A symmetric-top molecule absorbs infrared light through a dipole that vibrates along its symmetry axis. The molecule's total angular momentum **J** has quantum number $J$, and its projection on that axis is $K$, which this kind of band leaves unchanged. The lower panel shows how the line strength from one level is divided among three branches, calculated for a rigid top whose vibrational dipole is the same for every line.

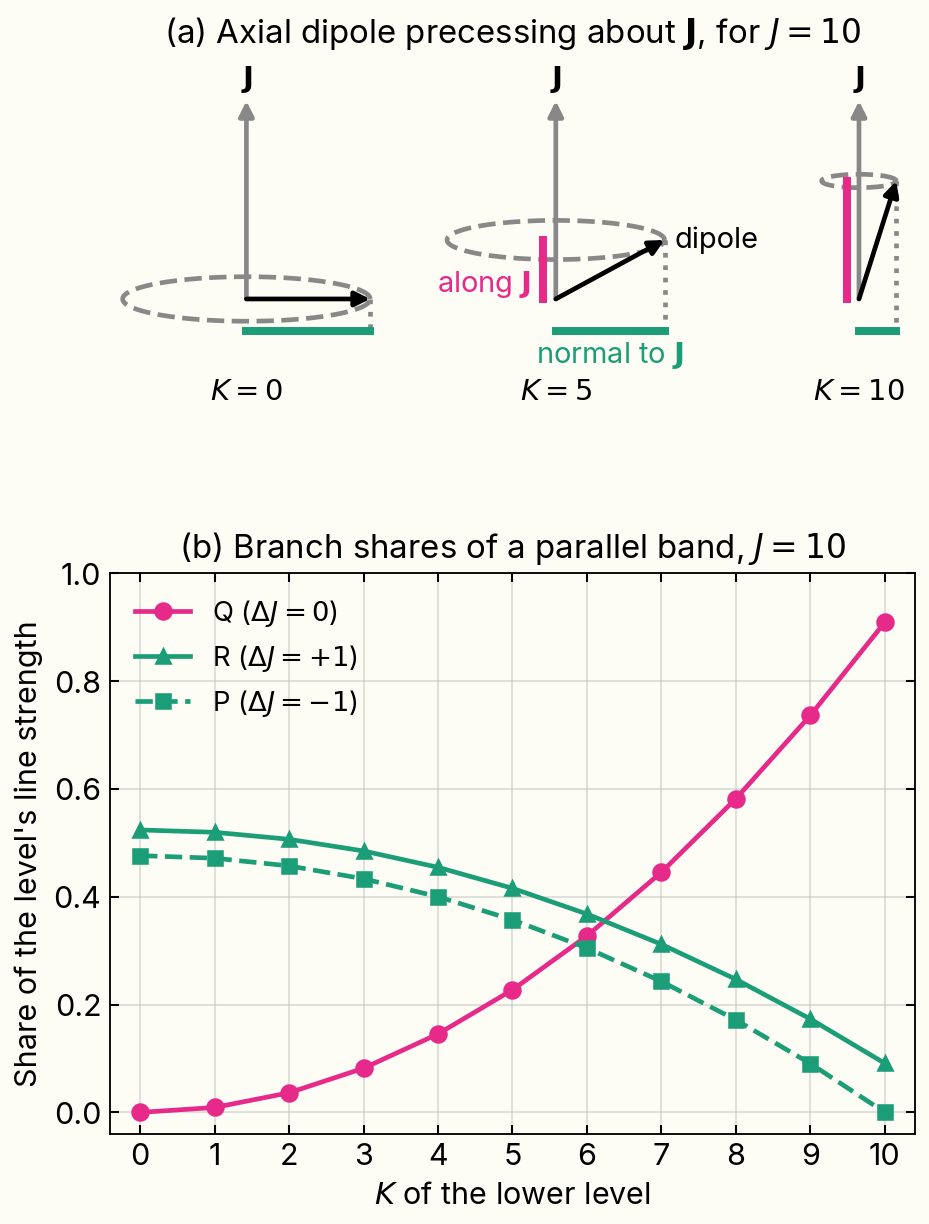

**1. Why is there no Q line from $K=0$?**

The left drawing has no magenta bar: the dipole is normal to **J**, so all of it is carried round by the precession. This turning shifts the absorption above and below the vibrational frequency, into R and P. An unshifted Q line needs a component that keeps its direction in space, and here there is none.

**2. In the middle drawing, how does the length of the magenta bar fix the Q share?**

Compare the bar with the black arrow: it is about half as long. Line strength goes as the square of the dipole, so Q should receive about a quarter of the total. The magenta point above $K=5$ lies just below that, because the exact ratio of lengths is $K/\sqrt{J(J+1)}=5/\sqrt{110}$, slightly less than one half.

**3. At $K=10$ one teal curve reaches zero and the other does not. What removes only one branch?**

The drawing on the right still has a short teal bar. Since **J** has length $\sqrt{110}\approx10.5$ in units of $\hbar$, a projection of 10 cannot bring the axis fully into line with it. Some turning dipole remains, with a share of $1-100/110=1/11$.

Precession alone would suggest feeding both side branches. But a P line must end in $J=9$, where a projection of 10 is impossible. An R line ends in $J=11$, which has room for it. The whole eleventh therefore goes to R, as the last triangle shows.

**4. Keep $K=10$ but raise $J$ to 20. Does the P line stay absent, and does Q stay dominant?**

Neither. The P line now ends in $J=19$, which can hold $K=10$, so it returns. The Q share becomes

$$\frac{K^2}{J(J+1)}=\frac{100}{420}\approx0.24.$$

On the lower panel, that height is close to the magenta point at $K=5$, not the one at $K=10$. The matching drawing is the middle one: doubling both $J$ and $K$ from there hardly changes the tilt. A strong Q line thus reflects how closely the axis follows **J**, which a large $K$ alone does not guarantee. The missing P line has a stricter cause: it vanishes only where $K$ has reached its limit, $K=J$.